MILNE AMPLITUDE–PHASE EQUATION AND EXACT QUANTISATION

1. Premises and statement

Atomic units: ħ = mₑ = 1, lengths in bohr, energies in hartree. A prime is d/dx. On an interval a < x < b the Schrödinger equation is

  ψ″ + Q(x)ψ = 0,  Q = 2(E − V).  (1)

In a radial problem x = r, ψ is r times the radial function, and V includes the centrifugal term. Either end may be infinite or singular. A solution of (1) means a real solution that is not identically zero; by the uniqueness theorem its zeros are simple. The Wronskian W[f,g] = fg′ − f′g of two solutions is constant.

Definition. A solution ψ is recessive at an end if ψ/χ → 0 there for a solution χ independent of ψ. The same limit then holds for every independent solution c₁χ + c₂ψ, c₁ ≠ 0. Hence a recessive solution is unique up to a factor. At a finite end where Q is regular, recessive means ψ = 0.

Premises:
(P1) Q is real and continuous on a < x < b.
(P2) At the energy considered, each solution of (1) has finitely many zeros.
(P3) A bound state is a solution that is recessive at both ends.

A Milne solution is a positive solution of

  w″ + Qw = w⁻³.  (2)

No boundary condition is put on w. Its phase and total phase are

  φ(x) = ∫ₐˣ dx/w²,  Φ = φ(b) = ∫ₐᵇ dx/w².  (3)

To be shown, for any Milne solution: Φ is finite, the general solution of (1) is

  ψ = c w sin(φ + θ),  c and θ constant,  (4)

and E is a bound-state energy if and only if

  Φ = (n + 1)π,  n = 0, 1, 2, …  (5)

Here n is the number of interior nodes. The integral runs over the whole interval, forbidden regions included.

2. Route A: change of variable to a particle in a box

Plan: stretch the coordinate and rescale the wave function until (1) has constant coefficients.

A1. Transformation. Put ψ(x) = w(x)u(φ(x)), with w > 0 and φ′ > 0 still free. Differentiate twice:

  ψ″ = w″u + (2w′φ′ + wφ″) du/dφ + wφ′² d²u/dφ².

The coefficient of du/dφ equals (w²φ′)′/w. It vanishes if w²φ′ is constant. A constant factor can be moved from w into u, so take

  φ′ = 1/w².

Then wφ′² = w⁻³, and

  ψ″ + Qψ = w⁻³ [d²u/dφ² + w³(w″ + Qw)u].  (6)

A2. Choice of w. Demand w³(w″ + Qw) = 1. This is (2). Equation (1) becomes

  d²u/dφ² + u = 0,

with general solution u = c sin(φ + θ). This gives (4) wherever w exists and is positive.

A3. Existence of w on the whole interval. Choose any w(x₀) > 0 and any real w′(x₀) at an interior point x₀. The Picard–Lindelöf theorem gives a unique local solution of (2). It continues as long as w, 1/w and w′ stay bounded. Define

  H = w′² + w² + w⁻².

By (2),

  H′ = 2w′(w″ + w − w⁻³) = 2(1 − Q)ww′.

Since 2|ww′| ≤ w² + w′² ≤ H, it follows that |H′| ≤ |1 − Q|H. Grönwall's inequality gives

  H(x) ≤ H(x₀) exp(∫|1 − Q| dx),

with the integral taken over the segment between x₀ and x. By P1 this is finite. So w neither vanishes nor diverges at an interior point, and (4) holds on all of a < x < b.

A4. The total phase is finite. Measure φ from x₀ for the moment; it increases strictly. If it were unbounded toward either end, the solution w sin φ would have infinitely many zeros, against P2. So the integral of 1/w² converges at both ends, and the origin of φ can be moved to a, as in (3). The map x → φ sends the interval, finite or not, onto the box 0 < φ < Φ.

A5. Boundary conditions. Define

  ψ₁ = w sin φ,  ψ₂ = w sin(Φ − φ).

Divide ψ₁ by the independent solution w cos φ. The amplitude cancels, and the ratio tan φ tends to 0 as x → a. So ψ₁ is recessive at a, however w behaves there. Likewise ψ₂ divided by w cos(Φ − φ) is tan(Φ − φ), which tends to 0 as x → b. So ψ₂ is recessive at b. In terms of u, premise P3 reads u(0) = u(Φ) = 0: the box has hard walls.

A6. Quantisation. In the Wronskian of ψ₁ and ψ₂ the terms in w′ cancel:

  W[ψ₁,ψ₂] = −w²φ′ [sin φ cos(Φ − φ) + cos φ sin(Φ − φ)] = −sin Φ.  (7)

A bound state exists if and only if ψ₁ and ψ₂ are proportional, that is, sin Φ = 0. As Φ > 0, this means Φ = (n + 1)π with n ≥ 0. The state w sin φ has its nodes at φ = π, 2π, …, nπ, so it has n of them. The existence of a bound state and its node number are properties of (1), and w was arbitrary. Therefore (5) holds for every Milne solution at once.

3. Route B: quadratic form and node counting

Plan: build w from solutions of the linear equation, then do the phase integral in closed form.

B1. Construction. Take two solutions f, g of (1) with W[f,g] = 1. Take real constants A, B, C with C > 0 and AC − B² = 1. Define w > 0 by

  w² = Af² + 2Bfg + Cg² = [f² + (Cg + Bf)²]/C.  (8)

The right side is positive, because f and g have no common zero.

B2. The equation for w. Let v = (f, g). Let ⟨ , ⟩ be the scalar product whose matrix G has rows (A, B) and (B, C). Then w² = ⟨v,v⟩ and v″ = −Qv. Differentiating w² once and twice gives

  ww′ = ⟨v,v′⟩,
  ww″ + w′² = ⟨v′,v′⟩ − Qw².

The Gram determinant of v and v′ is det G times the squared Wronskian:

  ⟨v,v⟩⟨v′,v′⟩ − ⟨v,v′⟩² = (AC − B²)(fg′ − f′g)² = 1.

Hence ⟨v′,v′⟩ = w′² + w⁻². Insert this: ww″ = w⁻² − Qw². Division by w gives (2).

B3. The family (8) is complete. Take the pair with f = 1, f′ = 0, g = 0, g′ = 1 at x₀. Given data w₀ > 0 and w₀′ there are matched by

  A = w₀²,  B = w₀w₀′,  C = (1 + B²)/A.

By uniqueness for (2), every Milne solution has the form (8). Two pairs of unit Wronskian are related by a matrix of determinant 1, which keeps G positive definite with det G = 1. So any such pair may be used in (8).

B4. Choice of the pair. The ratio t = g/f obeys

  t′ = W[f,g]/f² = 1/f² > 0.

By P2, f has no zeros close to a. There t is monotonic and has a limit, finite or infinite. If the limit is infinite, f is recessive at a. If it is a finite number t₀, the solution g − t₀f is recessive at a. Either way a recessive solution exists. From here on let f be that solution, positive near a, with N interior zeros, and let g be any partner of unit Wronskian.

B5. The phase integral. By (8), Cw² = f²[1 + (Ct + B)²]. With dt = dx/f²,

  dx/w² = C dt/[1 + (Ct + B)²] = d arctan(Ct + B).  (9)

The zeros of f cut the interval into N + 1 pieces, and t increases on each. At the left end of each piece t → −∞: at a because f is recessive, and at a zero of f because g ≠ 0 there. At the right end of each of the first N pieces t → +∞. By (9), each of these pieces contributes π, whatever A, B and C are.

On the last piece t rises to a limit T at b, finite or +∞. Adding the pieces,

  Φ = Nπ + π/2 + arctan(CT + B).  (10)

In particular Φ is finite.

B6. Quantisation. There are two cases.

(i) T = +∞. Then f/g → 0 at b, so f is recessive at both ends and is a bound state. Equation (10) gives Φ = (N + 1)π, and B and C drop out. This is (5) with n = N.

(ii) T is finite. Then f is not recessive at b. Every solution recessive at a is a multiple of f, so no bound state exists. Equation (10) gives Nπ < Φ < (N + 1)π, and (5) is not met.

In case (ii), B can be any real number. So between eigenvalues Φ depends on the Milne solution and can take every value in that open interval.

B7. The wave function. Integrating (9) from a gives cot φ = −(Ct + B) on every piece. Therefore sin²φ = f²/(Cw²). Both f and sin φ are positive near a and change sign at the same points. Hence

  f = √C w sin φ,  Cg + Bf = −√C w cos φ.

These two solutions are independent, and their linear combinations give (4).

4. What each route assumes

Route A:
• It needs no solution of (1) beforehand. It starts from the nonlinear equation (2).
• It uses P1, local existence and Grönwall's inequality to keep w positive and finite, so that φ is a coordinate on the whole interval.
• It uses P2 to make the box finite, and P3 to give the box hard walls.
• It obtains the independence of (5) from w indirectly, through the Wronskian (7).

Route B:
• It starts from the linear theory of (1): under P1, two independent solutions exist on the whole interval and have a constant Wronskian.
• It gets w > 0 from the positive definite matrix G. Uniqueness for (2) enters at one point, to show that (8) covers all Milne solutions.
• It uses P2 to get finitely many pieces and the limits of t, and P3 to identify bound states with T = +∞.
• It obtains the independence of (5) from w by direct integration, and gives Φ between eigenvalues as well.

Neither route assumes that Q varies slowly, that Q has a derivative, or that there is a particular number of turning points. Under P1–P3, condition (5) is exact.

P3 cannot be dropped. Take Q = k² on 0 < x < L, with k > 0, and the pair

  f = (sin kx)/k,  g = −cos kx.  (11)

With ψ(0) = ψ(L) = 0 the levels have kL = (n + 1)π, so T = +∞ and (5) holds. With ψ(0) = 0 and ψ′(L) = 0 the lowest level has kL = π/2. Then T = 0, and (10) gives Φ = π/2 + arctan B, which depends on the Milne solution.

5. The WKB limit

Now let Q be smooth and positive in the region considered. Replace Q by Q/ε², where ε is a formal small parameter that counts powers of ħ. With φ′ = w⁻², equation (2) reads

  φ′² = Q/ε² + w″/w.

Seek a solution for which w″/w stays of order 1 as ε → 0. At leading order φ′ = √Q/ε and w is proportional to Q^(−1/4). For this amplitude

  w″/w = 5Q′²/(16Q²) − Q″/(4Q).

Insert it and expand the square root:

  φ′ = √Q/ε + ε[5Q′²/(32Q^(5/2)) − Q″/(8Q^(3/2))] + O(ε³).  (12)

At ε = 1 the leading term is the WKB form, w = Q^(−1/4) and φ′ = √Q. Its premise is |w″/w| ≪ Q.

This premise selects among the Milne solutions. For constant Q = k², insert (11) in (8). The choice B = 0, C = 1/k gives w² = 1/k, the WKB amplitude. Every other choice gives a w² that oscillates with period π/k.

At a turning point Q^(−1/4) diverges, while w stays finite by A3. Take Q = x, with Airy functions f = √π Ai(−x) and g = −√π Bi(−x), and A = C = 1, B = 0. Then f is recessive at −∞, and

  w² = π[Ai(−x)² + Bi(−x)²].

The asymptotic forms of Ai and Bi for x → +∞ give w → x^(−1/4) and

  φ = (2/3)x^(3/2) + π/4 − 5/(48x^(3/2)) + …

The first term is ∫√Q dx from the turning point. The third is the integral of the correction in (12). The constant π/4 is the phase that the leading WKB integral leaves out.

Consider a well with two simple turning points x₋ and x₊. Assume that Q is linear around each, out to where the asymptotic form holds, and drop w″/w between them. Each turning point adds π/4, so Φ ≈ ∫√Q dx + π/2. Condition (5) becomes the Bohr–Sommerfeld rule

  ∫√Q dx ≈ (n + 1/2)π,  integral from x₋ to x₊.  (13)

6. A model for a Rydberg series of potassium

Model: one electron outside a fixed K⁺ core of net charge 1. The extra attraction of the core is represented by a term −β/(2r²):

  V = −1/r + [l(l + 1) − β]/(2r²).

Take the d series, l = 2, with the assumed value β = 1.3. All numbers below belong to this model and are not data on potassium. Define λ and ν > 0 by

  λ(λ + 1) = l(l + 1) − β,  E = −1/(2ν²).

The positive root is λ = √((l + 1/2)² − β) − 1/2 = 1.725. Then

  Q = −1/ν² + 2/r − λ(λ + 1)/r²,  0 < r < ∞.

Check of the premises. P1 holds for r > 0. Near both ends Q < 0. There (ψψ′)′ = ψ′² − Qψ² > 0, so each end region holds at most one zero. Simple zeros cannot accumulate in the closed interval between these regions, so P2 holds. Solutions behave as r^(λ+1) or r^(−λ) at the origin, and as r^ν e^(−r/ν) or r^(−ν) e^(r/ν) at infinity. Since λ > 1/2, the recessive ones are the square-integrable ones, in agreement with P3.

Linear solutions. Put ψ = r^s e^(−r/ν) y(z), with z = 2r/ν and s = λ + 1 or s = −λ. Equation (1) becomes Kummer's equation,

  z d²y/dz² + (2s − z) dy/dz − (s − ν)y = 0,

solved by the confluent hypergeometric function M(s − ν, 2s, z). Here 2λ is not an integer, so both values of s can be used:

  f = r^(λ+1) e^(−r/ν) M(λ + 1 − ν, 2λ + 2, z),
  g = −r^(−λ) e^(−r/ν) M(−λ − ν, −2λ, z)/(2λ + 1).

The leading powers at r → 0 give W[f,g] = 1 and show that f is recessive there. For ν ≤ λ the series M in f has positive terms and f grows at infinity, so there is no bound state. Take ν > λ.

The limit T. For large z, M(α, γ, z) ~ Γ(γ) e^z z^(α−γ)/Γ(α), unless the series terminates. For non-integer ν − λ this gives

  T = −(2/ν)^(2λ+1) Γ(−2λ) Γ(λ + 1 − ν)/[(2λ + 1) Γ(2λ + 2) Γ(−λ − ν)].

Apply Γ(α)Γ(1 − α) = π/sin πα to Γ(−2λ), Γ(λ + 1 − ν) and Γ(−λ − ν). Then expand sin π(ν + λ) as the sine of π(ν − λ) + 2πλ:

  T = −D [cot π(ν − λ) + cot 2πλ],
  D = π (2/ν)^(2λ+1) Γ(ν + λ + 1)/[Γ(2λ + 2)² Γ(ν − λ)] > 0.

By (10), cot Φ = −(CT + B), so

  cot Φ = CD [cot π(ν − λ) + cot 2πλ] − B.  (14)

Choose Milne solution I by C = 1/D and B = cot 2πλ. Then cot Φ = cot π(ν − λ). The branch is fixed by the theorem on the zeros of Kummer's function: for γ > 0 and α < 1, M(α, γ, z) has N positive zeros, where N is the smallest integer not below −α. Thus N < ν − λ ≤ N + 1, and (10) gives

  Φ = π(ν − λ).  (15)

At integer ν − λ the series in f terminates, f is recessive at infinity, and (15) holds by case (i) of B6.

The series. Conditions (5) and (15) give ν = n + 1 + λ. With the principal quantum number nₚ = n + l + 1, this is the Rydberg formula

  E = −1/[2(nₚ − δ)²],  δ = l − λ = 0.275.

The quantum defect δ is the extra total phase, in units of π, over the value π(ν − l) that (15) approaches as β → 0.

Independence from w. Choose Milne solution II by C = 2/D and B = 0. Numerical integration of 1/w², with w from (8), gives:

  ν − λ    Φ/π, solution I    Φ/π, solution II
  2        2.00000            2.00000
  9/4      2.25000            2.12961
  5/2      2.50000            2.40183
  3        3.00000            3.00000

The two agree at the levels 4d and 5d, where ν − λ = 2 and 3. At the two energies in between they differ, as (14) requires.

As ν − λ runs from 1/2 to 7/2, with l = 2 and β = 1.3 fixed, the plotted total phase Φ/π follows the straight line (15) for solution I and a wavy curve, given by (14), for solution II. Both pass through Φ/π = 1, 2 and 3 at the levels 3d, 4d and 5d, so they give the same spectrum. Between the levels Φ depends on the Milne solution, and the numerical integrals for solution II at ν − λ = 9/4 and 5/2 lie on its curve, below the line.

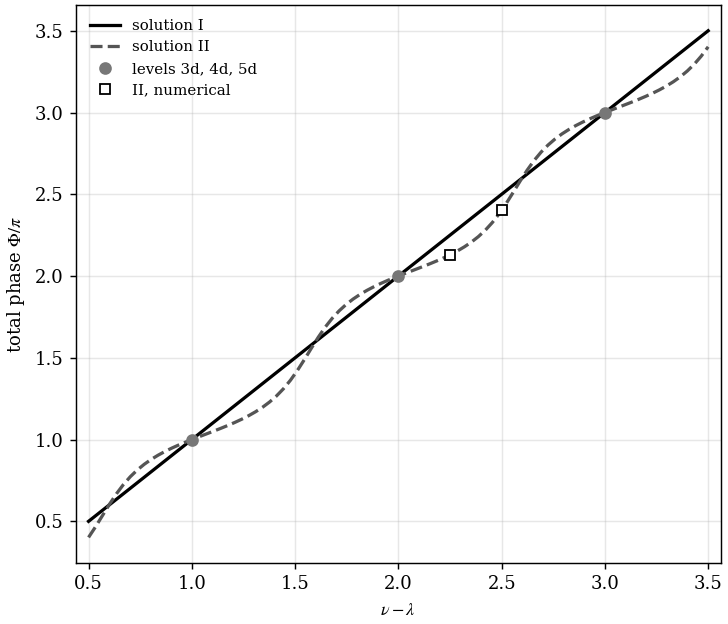

WKB limit of the model. Write Λ = √(λ(λ + 1)). The turning points obey r₊ + r₋ = 2ν² and r₊r₋ = ν²Λ², and √Q = √((r − r₋)(r₊ − r))/(νr). Between them

  ∫√Q dr = (π/ν)[(r₊ + r₋)/2 − √(r₊r₋)] = π(ν − Λ).

Rule (13) gives ν ≈ n + 1/2 + Λ, that is, a defect l + 1/2 − Λ = 0.332. The binding energies −E of the model are:

  level   n    ν from (5)   −E from (5), eV   −E from (13), eV
  3d      0    2.725        1.832            1.911
  4d      1    3.725        0.9806            1.011
  5d      2    4.725        0.6095            0.6244
  10d     7    9.725        0.1439            0.1456

The WKB defect exceeds δ by λ + 1/2 − Λ = 0.0569 for every n, so (13) overbinds each level of the series. Replacing Λ by λ + 1/2 in the WKB integral, the Langer substitution, turns (13) into ν = n + 1 + λ, the result of Milne's condition (5).